\section{Uniform scaling in the strong-interaction limit}

\subsection{Premises and conventions}

Consider $N$ identical fermions in $D$ dimensions, $D=2$ or $3$, with kinetic energy $\hat T=-\tfrac12\sum_i\nabla_i^2$ and repulsion $\hat V=\sum_{i<j}1/|\mathbf r_i-\mathbf r_j|$. Lengths are in Bohr radii and energies in hartrees, or in the effective units defined below when the particles carry a band mass and are screened by a dielectric. The notation $\Psi\to n$ means that $\Psi$ is normalised, antisymmetric, of finite kinetic energy, and has density $n$. For a coupling strength $\lambda\ge 0$ define
\begin{equation}
F_\lambda[n]=\min_{\Psi\to n}\langle\Psi|\hat T+\lambda\hat V|\Psi\rangle ,
\qquad
V_\lambda[n]=\langle\Psi_\lambda[n]|\hat V|\Psi_\lambda[n]\rangle ,
\label{eq:F}
\end{equation}
where $\Psi_\lambda[n]$ is a minimiser. With the Hartree energy
\begin{equation}
U[n]=\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d\mathbf r\,d\mathbf r' ,
\end{equation}
the coupling-constant integrand, the exchange-correlation energy and the kinetic correlation energy are
\begin{equation}
W_\lambda=V_\lambda-U,\qquad
E_{xc}=F_1-F_0-U,\qquad
T_c=\langle\Psi_1|\hat T|\Psi_1\rangle-F_0 .
\label{eq:defs}
\end{equation}
Here $F_0=T_s$ is the non-interacting kinetic energy in its constrained-search form.

Three premises are used.
\begin{enumerate}
\item A minimiser exists for every $\lambda\ge0$, and all minimisers at the same $\lambda$ give the same $V_\lambda$.
\item $U[n]$, $F_0[n]$ and $V_0[n]$ are finite.
\item With $W_\infty=\lim_{\lambda\to\infty}W_\lambda$, whose existence is proved below, the limit
\begin{equation}
W'_\infty[n]=\lim_{\lambda\to\infty}\sqrt\lambda\,\bigl(W_\lambda[n]-W_\infty[n]\bigr)
\label{eq:Wprime}
\end{equation}
exists and is finite.
\end{enumerate}
The prime in $W'_\infty$ labels the coefficient of $\lambda^{-1/2}$; it does not denote a derivative.

\subsection{Coupling-constant integration and the limit $W_\infty$}

Take $0\le\mu<\mu'$. Using $\Psi_\mu$ as a trial function at coupling $\mu'$, and $\Psi_{\mu'}$ as a trial function at coupling $\mu$, gives
\begin{equation}
F_{\mu'}\le F_\mu+(\mu'-\mu)V_\mu,\qquad
F_\mu\le F_{\mu'}-(\mu'-\mu)V_{\mu'} .
\end{equation}
Together these inequalities read
\begin{equation}
V_{\mu'}\le\frac{F_{\mu'}-F_\mu}{\mu'-\mu}\le V_\mu .
\label{eq:sandwich}
\end{equation}
Hence $V_\mu$ does not increase with $\mu$. Divide $[0,1]$ into $k$ equal intervals and add \eqref{eq:sandwich} over them. The difference $F_1-F_0$ then lies between the lower and upper Riemann sums of $V_\lambda$. So does the integral of $V_\lambda$, and the two sums differ by $(V_0-V_1)/k$, which vanishes as $k\to\infty$. Therefore $F_1-F_0=\int_0^1V_\lambda\,d\lambda$, and subtracting $U$ gives
\begin{equation}
E_{xc}[n]=\int_0^1W_\lambda[n]\,d\lambda .
\label{eq:ac}
\end{equation}

Since $\hat V$ is positive, $W_\lambda\ge-U$. A non-increasing function that is bounded below has a limit, so $W_\infty[n]$ exists. Its meaning follows from a trial function $\Phi\to n$ that does not depend on $\lambda$. Because $\hat T$ is non-negative,
\begin{equation}
V_\lambda\le\frac{F_\lambda}{\lambda}\le
\frac{\langle\Phi|\hat T|\Phi\rangle}{\lambda}+\langle\Phi|\hat V|\Phi\rangle .
\end{equation}
Let $\lambda\to\infty$ and then take the infimum over $\Phi$. Since each $V_\lambda$ is itself at least this infimum,
\begin{equation}
W_\infty[n]=\inf_{\Phi\to n}\langle\Phi|\hat V|\Phi\rangle-U[n] .
\label{eq:sce}
\end{equation}
The infimum is the interaction energy of strictly correlated electrons: the lowest repulsion compatible with the density, with no kinetic cost. Finally, $W_\lambda\ge W_\infty$ for every $\lambda$, so \eqref{eq:Wprime} gives $W'_\infty\ge0$.

\subsection{Scaling at finite coupling}

For $g>0$ define the scaled wave function, with spin variables unchanged, by
\begin{equation}
(S_g\Psi)(\mathbf r_1,\dots,\mathbf r_N)=g^{DN/2}\,\Psi(g\mathbf r_1,\dots,g\mathbf r_N) .
\end{equation}
The substitution $\mathbf s_i=g\mathbf r_i$ has Jacobian $g^{-DN}$ and shows that the norm is preserved. Integrating over all particles but one leaves a factor $g^D$, so the density becomes
\begin{equation}
n_g(\mathbf r)=g^D n(g\mathbf r) .
\end{equation}
This density also integrates to $N$. Values $g<1$ spread the particles out and lower the density.

Each gradient of $S_g\Psi$ yields a factor $g$ by the chain rule, and the kinetic energy contains two gradients. The repulsion transforms through $1/|\mathbf r_i-\mathbf r_j|=g/|\mathbf s_i-\mathbf s_j|$. Consequently
\begin{equation}
\langle S_g\Psi|\hat T|S_g\Psi\rangle=g^2\langle\Psi|\hat T|\Psi\rangle,
\qquad
\langle S_g\Psi|\hat V|S_g\Psi\rangle=g\,\langle\Psi|\hat V|\Psi\rangle .
\label{eq:TV}
\end{equation}
The same substitution in the Hartree integral gives $U[n_g]=g\,U[n]$.

The map $S_g$ has the inverse $S_{1/g}$. It is therefore a one-to-one map from the wave functions with density $n$ onto those with density $n_g$, and the search for $n_g$ can be carried out over $\Psi\to n$:
\begin{equation}
F_\lambda[n_g]=\min_{\Psi\to n}\bigl(g^2\langle\hat T\rangle_\Psi+\lambda g\langle\hat V\rangle_\Psi\bigr)
=g^2\min_{\Psi\to n}\Bigl\langle\hat T+\frac{\lambda}{g}\hat V\Bigr\rangle_\Psi
=g^2F_{\lambda/g}[n] .
\end{equation}
A minimiser on the left is $S_g\Psi_{\lambda/g}[n]$. Its repulsion energy follows from \eqref{eq:TV} as $V_\lambda[n_g]=g\,V_{\lambda/g}[n]$. Subtracting $U[n_g]=gU[n]$ gives
\begin{equation}
W_\lambda[n_g]=g\,W_{\lambda/g}[n] .
\label{eq:Wscale}
\end{equation}
Setting $\lambda=1$ and $g=1/\lambda'$, and then renaming $\lambda'$ as $\lambda$, produces the equivalent form
\begin{equation}
W_\lambda[n]=\lambda\,W_1[n_{1/\lambda}] .
\end{equation}
A strong coupling at fixed density is thus equivalent to full coupling at a reduced density.

\subsection{Scaling of the two strong-interaction coefficients}

Let $\lambda\to\infty$ in \eqref{eq:Wscale} at fixed $g$. The argument $\lambda/g$ also tends to infinity, so
\begin{equation}
W_\infty[n_g]=g\,W_\infty[n] .
\label{eq:Winf}
\end{equation}
For the next coefficient, insert \eqref{eq:Wscale} and \eqref{eq:Winf} in definition \eqref{eq:Wprime} and put $\lambda=g\mu$:
\begin{align}
W'_\infty[n_g]
&=\lim_{\lambda\to\infty}\sqrt\lambda\;g\,\bigl(W_{\lambda/g}[n]-W_\infty[n]\bigr)\notag\\
&=g^{3/2}\lim_{\mu\to\infty}\sqrt\mu\,\bigl(W_\mu[n]-W_\infty[n]\bigr)
=g^{3/2}\,W'_\infty[n] .
\label{eq:Wpscale}
\end{align}
One power of $g$ comes from the Coulomb repulsion, and the additional $g^{1/2}$ comes from the change of coupling variable. Neither exponent depends on $D$.

\subsection{The low-density limit}

Apply \eqref{eq:ac} to $n_g$, use \eqref{eq:Wscale}, and change the variable to $\mu=\lambda/g$:
\begin{equation}
E_{xc}[n_g]=g\int_0^1W_{\lambda/g}[n]\,d\lambda
=g^2\int_0^{1/g}W_\mu[n]\,d\mu .
\label{eq:exact}
\end{equation}
As $g\to0$ the integration extends to ever larger couplings. Define the remainder $\rho(\mu)$ by
\begin{equation}
W_\mu[n]=W_\infty[n]+\frac{W'_\infty[n]}{\sqrt\mu}+\rho(\mu),
\qquad \sqrt\mu\,\rho(\mu)\to0\quad(\mu\to\infty) .
\label{eq:rho}
\end{equation}
The first two terms integrate to
\begin{equation}
g^2\int_0^{1/g}\Bigl(W_\infty+\frac{W'_\infty}{\sqrt\mu}\Bigr)d\mu
=g\,W_\infty+2g^{3/2}\,W'_\infty .
\end{equation}

It remains to bound the contribution of $\rho$, including the region of small $\mu$ where \eqref{eq:rho} gives no smallness. Choose $\epsilon>0$. There is an $M$ such that $|\rho(\mu)|\le\epsilon/\sqrt\mu$ for $\mu\ge M$. On $0<\mu<M$ the bounds $W_\infty\le W_\mu\le W_0$ imply
\begin{equation}
\int_0^M|\rho|\,d\mu\le C_M,\qquad
C_M=M\,(W_0-W_\infty)+2\sqrt M\,W'_\infty .
\end{equation}
For $g<1/M$ it follows that
\begin{equation}
\Bigl|\,g^2\int_0^{1/g}\rho\,d\mu\,\Bigr|\le g^2C_M+2\epsilon\,g^{3/2} .
\end{equation}
Divide by $g^{3/2}$ and let $g\to0$. The upper limit of the quotient is at most $2\epsilon$, and $\epsilon$ is arbitrary. The contribution of $\rho$ is therefore $o(g^{3/2})$, and
\begin{equation}
\boxed{E_{xc}[n_g]=g\,W_\infty[n]+2g^{3/2}\,W'_\infty[n]+o(g^{3/2})\qquad(g\to0).}
\label{eq:main}
\end{equation}

For the kinetic part, write $F_1=\langle\Psi_1|\hat T|\Psi_1\rangle+V_1$ in \eqref{eq:defs}. This gives $E_{xc}=T_c+W_1$. Equation \eqref{eq:Wscale} at $\lambda=1$, combined with \eqref{eq:rho} at $\mu=1/g$, yields
\begin{equation}
W_1[n_g]=g\,W_{1/g}[n]=g\,W_\infty[n]+g^{3/2}\,W'_\infty[n]+o(g^{3/2}) .
\end{equation}
Subtracting this from \eqref{eq:main} cancels the term linear in $g$:
\begin{equation}
\boxed{T_c[n_g]=g^{3/2}\,W'_\infty[n]+o(g^{3/2})\qquad(g\to0).}
\label{eq:Tc}
\end{equation}
Of the $2g^{3/2}W'_\infty$ in the exchange-correlation energy, one half is kinetic and the other half is interaction energy above the strictly correlated value.

\subsection{Illustration: a dilute two-dimensional hole gas}

Model the holes in a GaAs layer as a uniform two-dimensional gas with one parabolic band of assumed mass $m^*=$ 0.35 $m_e$, where $m_e$ is the free-electron mass. The interaction is $e^2/(4\pi\varepsilon_0\varepsilon r)$, with the compiled static dielectric constant $\varepsilon=$ 12.87 of GaAs at 300 K (Rakita 2019). The effective Bohr radius and effective hartree are
\begin{equation}
a^*=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{m^*e^2},\qquad
E^*=\frac{e^2}{4\pi\varepsilon_0\varepsilon a^*} .
\end{equation}
Their values are $a^*=$ 1.95 nm and $E^*=$ 57.5 meV. In these units the Hamiltonian has the form used above.

The density parameter $r_s$ is defined by $n=1/[\pi(r_sa^*)^2]$. In two dimensions scaling multiplies a uniform density by $g^2$ and so changes $r_s$ to $r_s/g$. Energies per hole are taken in the thermodynamic limit, with a neutralising background that cancels the Hartree term. The model assumes that this limit exists and that the integrand per hole at $r_s=1$ obeys
\begin{equation}
\frac{w_\mu}{E^*}=-A+\frac{B}{\sqrt\mu}+o(\mu^{-1/2})\qquad(\mu\to\infty),
\end{equation}
with assumed coefficients $A=$ 1.1 and $B=$ 0.4. It also assumes that $w_\mu$ is bounded and integrable on every finite interval of $\mu$, so the preceding remainder argument applies per hole.

Starting from $r_s=1$ and choosing $g=1/r_s$, equations \eqref{eq:main} and \eqref{eq:Tc} become
\begin{equation}
\frac{\varepsilon_{xc}}{E^*}\simeq-\frac{A}{r_s}+\frac{2B}{r_s^{3/2}},
\qquad
\frac{t_c}{E^*}\simeq\frac{B}{r_s^{3/2}} ,
\end{equation}
where $\simeq$ means that the terms $o(r_s^{-3/2})$ are dropped. At $r_s=$ 35 the hole density is 6.86 × 10⁹ cm$^{-2}$. A further scaling with $g=1/2$ leads to $r_s=$ 70 and one quarter of that density. The model gives the following energies per hole.

\begin{center}
\begin{tabular}{lcc}
\hline
Energy per hole (meV) & $r_s=$ 35 & $r_s=$ 70\\
\hline
$-AE^*/r_s$ & −1.81 & −0.904\\
$2BE^*/r_s^{3/2}$ & 0.222 & 0.0785\\
$\varepsilon_{xc}$, sum of both terms & −1.58 & −0.825\\
$t_c$ & 0.111 & 0.0393\\
\hline
\end{tabular}
\end{center}

The first row is halved by the scaling, while the second and fourth rows are divided by $2^{3/2}$. The two values of $\varepsilon_{xc}$ have the ratio 0.521. It exceeds $1/2$ because the positive term shrinks faster than the negative one.

The energy per hole in the two-term model is plotted against $r_s$ for fixed $m^*=$ 0.35 $m_e$, $\varepsilon=$ 12.87, $A=$ 1.1 and $B=$ 0.4. The curve of $\varepsilon_{xc}$ lies above the strictly correlated term $-AE^*/r_s$ by $2t_c$, and this gap narrows as the gas becomes more dilute.

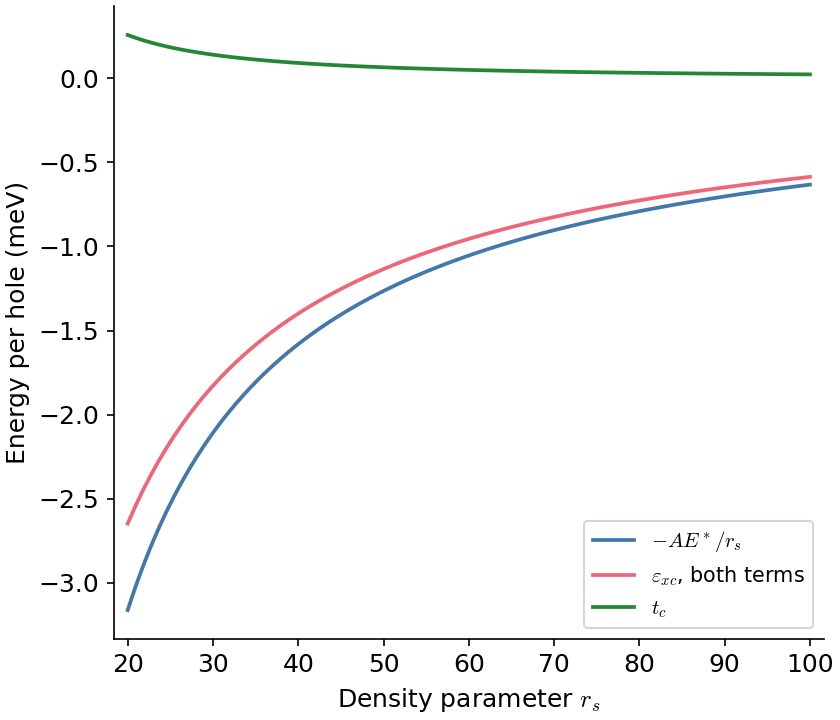

